# Why twins branch: the $h^{1/3}$ law

A tetragonal plate of thickness $h$ lies between two regions of cubic phase. Coarse twins save wall energy, but the cubic phase demands fine twins at the interfaces. This guide derives how the twins settle the conflict. Pause at each **Predict** before reading on.

## 1. Premises

Let $z$ be the plate normal, with interfaces at $z=0$ and $z=h$. Two twin variants alternate along $x$ in equal fractions. Their tetragonal axes are the cubic axes $\mathbf e_1$ and $\mathbf e_2$, and $x$ lies along $\mathbf e_1+\mathbf e_2$, $y$ along $\mathbf e_1-\mathbf e_2$.

Measured from their average, the variants have strains $\pm\tfrac{\gamma}{2}\,\mathrm{diag}(1,-1)$ in the $\mathbf e_1,\mathbf e_2$ axes, where $\gamma=(c-a)/a_c$ and $a_c$ is the cubic lattice constant. Rotated to $x,y$, this is a pure shear $\varepsilon_{xy}=\pm\gamma/2$. A displacement $u(x,z)$ along $y$ has $\varepsilon_{xy}=\tfrac12\partial_x u$, so the variants have $\partial_x u=\pm\gamma$.

The model adopts these premises:

- Linear elasticity holds with one shear modulus $G$. The homogeneous average strain is left out.
- $u=\gamma U(x,z)$, where $U$ is continuous and $\partial_xU=\pm1$ throughout the plate.
- The cubic phase is undisplaced, so $U=0$ at $z=0$ and $z=h$.
- Each wall costs $\sigma$ per unit area projected on the $yz$ plane.
- The pattern repeats along $x$ with some period $L$, which is free.

The remaining shear, $\varepsilon_{yz}=\tfrac12\gamma\,\partial_zU$, stores the energy density $\tfrac12G\gamma^2(\partial_zU)^2$. With $K=G\gamma^2$ and $N(z)$ walls per period at height $z$, the energy per interface area is

$$e=\frac1L\left[\sigma\int_0^h N\,dz+\frac K2\int_0^h\!\!\int_0^L(\partial_zU)^2\,dx\,dz\right].$$

**Predict:** what happens to $\partial_zU$ when a wall tilts?

Where walls are parallel to $z$ and $U$ is unchanged along them, $\partial_zU=0$. A tilting wall shifts the zigzag profile $U(x)$, and this costs elastic energy. Refinement needs tilted walls.

## 2. A first estimate

Let the width be $w$ in the interior and let it refine over a height of order $h$. Walls cost about $\sigma h/w$. The profile has height of order $w$ and must fall to zero over a distance of order $h$, so $\partial_zU\sim w/h$ and the elastic cost is about $K(w/h)^2h=Kw^2/h$.

**Predict:** which power of $h$ balances the two?

$$\frac{\sigma h}{w}\sim\frac{Kw^2}{h}\quad\Rightarrow\quad w\sim W\equiv\left(\frac{\sigma h^2}{K}\right)^{1/3},\qquad e\sim\frac{\sigma h}{W}=(K\sigma^2h)^{1/3}.$$

This is a guess until a pattern attains it and no pattern can beat its scaling. The next sections prove both.

## 3. One branching cell

Take twins of width $w$ and halve their width over a height $l$. Let $s$ run from 0 to $l$ towards the interface. Put $x=0$ at the centre of a variant with $\partial_xU=+1$. A needle of the other variant opens there, with walls at $\pm x_1$, while the old walls move from $\pm w/2$ to $\pm x_2$:

$$x_1=\frac{ws}{4l},\qquad x_2=\frac w2+\frac{ws}{4l}.$$

For $0<x<w$, half a period, continuity and $U(0)=0$ give

$$U=\begin{cases}-x,&0<x<x_1\\ x-2x_1,&x_1<x<x_2\\ 2x_2-2x_1-x=w-x,&x_2<x<w.\end{cases}$$

The other half follows from $U(-x)=-U(x)$. At $s=l$ every twin has width $w/2$, so the next cell can begin.

**Predict:** in which part of the cell is elastic energy stored?

The derivative along $s$ is nonzero in the middle piece, where it equals $-2\,dx_1/ds=-w/(2l)$. That piece has width $w/2$ out of $w$. The average of $(\partial_zU)^2$ over $x$ is therefore $w^2/(8l^2)$. There are four walls per period $2w$. The cell costs, per interface area,

$$e_{\rm cell}=\frac{2\sigma l}{w}+\frac{Kw^2}{16\,l}.$$

The elastic term arises because the middle piece of the zigzag shifts as the needle opens, which the plot of $U/w$ over one period $2w$ shows at the start, halfway up and at the end of the cell. For $x>0$ the rising piece moves down, while the falling pieces on either side stay on the fixed lines $U=-x$ and $U=w-x$. At $s=l$ the zigzag has half its initial height and twice as many teeth.

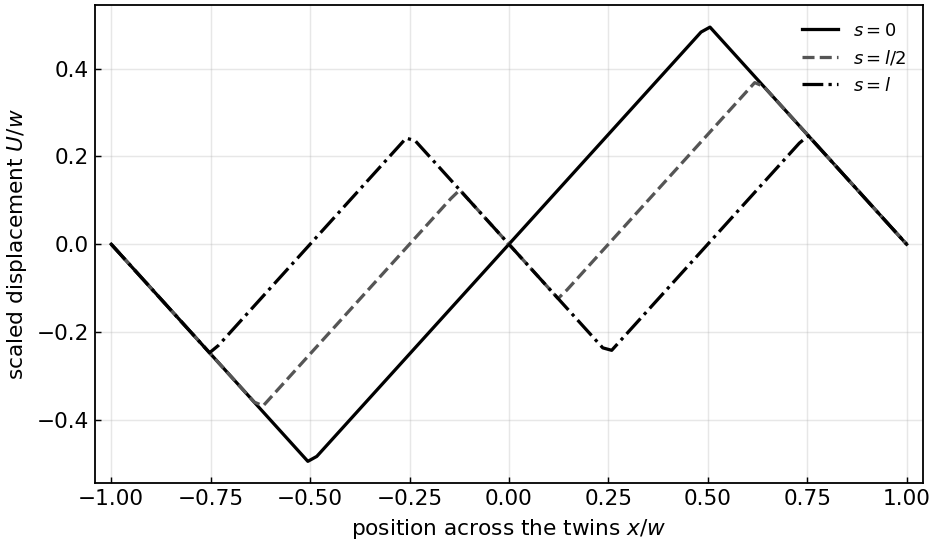

## 4. Stack the cells

From the midplane to either interface, stack generations $i=0,1,2,\dots$ with widths $w_i=2^{-i}w_0$ and heights $l_i$. The heights must add to $h/2$. For given widths, minimise the summed cell energies with a Lagrange multiplier $\lambda$ for the total height:

$$\frac{2\sigma}{w_i}-\frac{Kw_i^2}{16\,l_i^2}=\lambda .$$

Each cell energy is convex in $l_i$, so this condition gives a minimum.

**Predict:** what becomes of $\lambda$ near the interface?

It is one fixed number, while $2\sigma/w_i$ grows without bound. Hence for fine generations

$$l_i\to\left(\frac{Kw_i^3}{32\sigma}\right)^{1/2}.$$

We choose $w_0$ so that $\lambda=0$. This formula then holds in every generation, and the wall and elastic terms of each cell are equal. Successive heights have the ratio $q=2^{-3/2}$, and the height condition reads

$$\frac h2=\sum_i l_i=\frac{1}{1-q}\left(\frac{Kw_0^3}{32\sigma}\right)^{1/2}
\quad\Rightarrow\quad w_0=2(1-q)^{2/3}\,W .$$

**The local width.** Generation $i$ begins at distance $z_i=\sum_{j\ge i}l_j=l_i/(1-q)$ from the interface. Solving for the width,

$$w_i=\left[\frac{32(1-q)^2\sigma}{K}\right]^{1/3}z_i^{2/3}.$$

The local width follows $z^{2/3}$, with a prefactor independent of $h$.

**The energy.** Each cell costs twice its wall term, which is $(K\sigma w_i/2)^{1/2}$ in total. Successive costs have the ratio $2^{-1/2}$, so the sum converges. Both halves together give

$$e_+=\frac{(2\sigma Kw_0)^{1/2}}{1-2^{-1/2}}=C_+(K\sigma^2h)^{1/3},\qquad C_+=\frac{2(1-q)^{1/3}}{1-2^{-1/2}} .$$

Numerically $C_+=$ 5.90. The profile height $w_i/2$ tends to zero at the interface, so $U=0$ there as required. The least energy cannot exceed $e_+$.

## 5. No pattern can beat the power law

**Predict:** could a cleverer pattern grow more slowly than $h^{1/3}$?

Take any allowed pattern. Let $\bar n=\frac{1}{hL}\int_0^hN\,dz$ be its mean number of walls per length. Some height $z_*$ has $N\le\bar nL$, since a quantity cannot exceed its mean everywhere.

*Few walls force a large profile.* On a segment of length $d$ with slope $\pm1$, the integral of $U^2$ is at least $d^3/12$, attained when $U$ vanishes at the centre. The $N$ segment lengths add to $L$, and by convexity the sum of their cubes is at least $L^3/N^2$. Therefore

$$\int_0^LU(x,z_*)^2dx\ \ge\ \frac{L^3}{12N^2}\ \ge\ \frac{L}{12\,\bar n^2}.$$

*A large profile costs elastic energy.* Since $U(x,0)=0$, the Cauchy–Schwarz inequality gives

$$U(x,z_*)^2\le z_*\int_0^{z_*}(\partial_zU)^2dz .$$

The same argument from $z=h$ has the factor $h-z_*$. Divide each inequality by its factor, integrate over $x$ and add. Using

$$\frac1{z_*}+\frac1{h-z_*}=\frac4h+\frac{(h-2z_*)^2}{h\,z_*(h-z_*)}\ge\frac4h ,$$

we find that the elastic part of $e$ is at least $K/(6h\bar n^2)$. Adding the wall part,

$$e\ \ge\ \sigma h\bar n+\frac{K}{6h\bar n^2}.$$

The right side is least at $\bar n=(K/3\sigma h^2)^{1/3}$, where the second term is half the first. Thus

$$\boxed{\;C_-(K\sigma^2h)^{1/3}\le e_{\min}\le C_+(K\sigma^2h)^{1/3},\qquad C_-=(9/8)^{1/3}\;}$$

with $C_-=$ 1.04. Here $e_{\min}$ is the greatest lower bound of $e$ over all patterns and periods. It grows as $h^{1/3}$ within fixed factors.

The mean width is pinned too. Any pattern with $e\le e_+$ has $\sigma h\bar n\le e_+$ and $K/(6h\bar n^2)\le e_+$, so

$$\frac{W}{C_+}\ \le\ \frac1{\bar n}\ \le\ (6C_+)^{1/2}\,W .$$

**Predict:** make the plate eight times thicker. What happens to the width and energy scales?

$W\propto h^{2/3}$ grows fourfold, and $(K\sigma^2h)^{1/3}$ doubles.

## 6. The ferroelectric counterpart

Now let a plate have polarisation $\pm P_s$ along $z$, no free charge, and relative permittivity $\epsilon_a$ along $x$. Write $P_z=P_s\,\partial_xU$, with $U=0$ at both surfaces.

**Predict:** which quantity will replace $G\gamma^2$?

Inside the plate take the displacement field

$$D_x=-P_s\,\partial_zU,\qquad D_z=P_s\,\partial_xU,$$

and take $\mathbf D=0$ outside. Its divergence vanishes inside because mixed derivatives cancel, and no flux leaves because $U$ is constant on each surface. For fixed polarisation and a linear background response, Thomson's principle says that a divergence-free trial $\mathbf D$ gives at least the true field energy. Here $D_z-P_z=0$, so the trial energy density is

$$\frac{D_x^2}{2\epsilon_0\epsilon_a}=\frac12\,\frac{P_s^2}{\epsilon_0\epsilon_a}(\partial_zU)^2 .$$

This is the elastic expression with $K=P_s^2/(\epsilon_0\epsilon_a)$. In the model restricted to $D_z=P_z$, all the results above carry over:

$$w\sim\left(\frac{\sigma\epsilon_0\epsilon_ah^2}{P_s^2}\right)^{1/3},\qquad e\sim\left(\frac{P_s^2\sigma^2h}{\epsilon_0\epsilon_a}\right)^{1/3},\qquad w(z)\propto z^{2/3}.$$

For the full field energy, the construction of Section 4 still gives an upper bound.

## 7. Illustration: a twinned BaTiO₃ plate

Compiled lattice constants of tetragonal BaTiO₃ at 300 K are $a=$ 3.994 Å and $c=$ 4.034 Å (listed by Wikipedia). The cubic constant is assumed to be $a_c=(a^2c)^{1/3}$, which means equal cell volumes. Then $\gamma=$ 0.00998.

The model plate has $h=$ 100 µm, an assumed shear modulus $G=$ 50 GPa and an assumed wall energy $\sigma=$ 0.005 J/m². These give $K=$ 4.98 × 10⁶ J/m³ and the width scale $W=$ 2.16 µm.

**Predict:** are the twins of the constructed pattern wider or narrower than $W$ at the midplane?

They are wider: $w_0=$ 3.23 µm. Towards either interface the pattern refines as follows, where the wall slope is $w_i/(4l_i)$.

| Generation $i$ | Distance $z_i$ (µm) | Width $w_i$ (µm) | Wall slope |
|---|---|---|---|
| 0 | 50.0 | 3.23 | 0.0249 |
| 2 | 6.25 | 0.806 | 0.0499 |
| 4 | 0.781 | 0.202 | 0.0998 |

Between successive rows the distance falls eightfold and the width fourfold, as $z^{2/3}$ requires. The slope doubles from row to row. Even in generation 4, the true area of a tilted wall exceeds its projected area by 0.50 %.

The constructed pattern costs 1.37 J/m² of interface area, and no pattern in this model can cost less than 0.241 J/m². Any pattern at least as cheap as the constructed one has a mean twin width between 0.365 µm and 12.8 µm.